Two static external charges, $+e$ and $-e$, sit a distance $r$ apart on a line filled with massless Dirac fermions of charge $e$. This is the massless Schwinger model, solved exactly for its ground state, with $e^2$ chosen as a round value. Cover the legend. One curve is the electric field energy, one the energy of the fermions, and one their sum. Which is which, and where can you read off the screening length $1/\mu$?

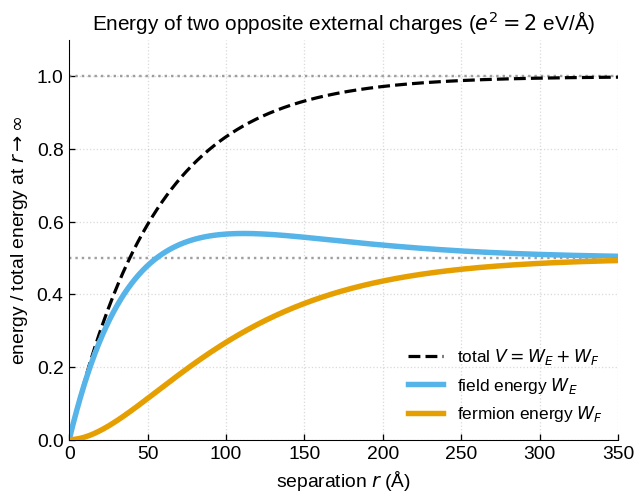

**Start at the origin.** At small $r$ the two screening clouds nearly cancel, leaving an induced density proportional to $r$. The fermion energy is quadratic in that density, so it must start with zero slope: orange. The field between the charges is still almost unscreened, and its energy grows linearly: blue. The dashed curve shares blue's initial tangent and is the sum.

**Then follow blue past its maximum.** Attraction is commonly expected to mean that pulling the charges apart keeps adding energy to the field. Here the field energy falls while the charges still attract. Between 150 and 250 Å blue loses about 0.04, but orange gains about 0.09, so the total still climbs. Over this range, the work done against the attraction goes into the fermions, and so does energy released by the field.

**The length is on blue too.** In the plotted units,

$$W_E=\tfrac12\left[1+(\mu r-1)e^{-\mu r}\right].$$

The overlap term is a contest: the two screened fields reinforce each other between the charges and oppose each other outside. The contributions balance at $\mu r=1$, exactly where blue crosses the lower dotted line. Drop from that crossing to the axis to read $1/\mu$.

Two checks need no further input. Blue must peak at twice this distance, and the dashed curve directly above the crossing must stand at $1-1/e\approx0.63$, where this $e$ is Euler's number.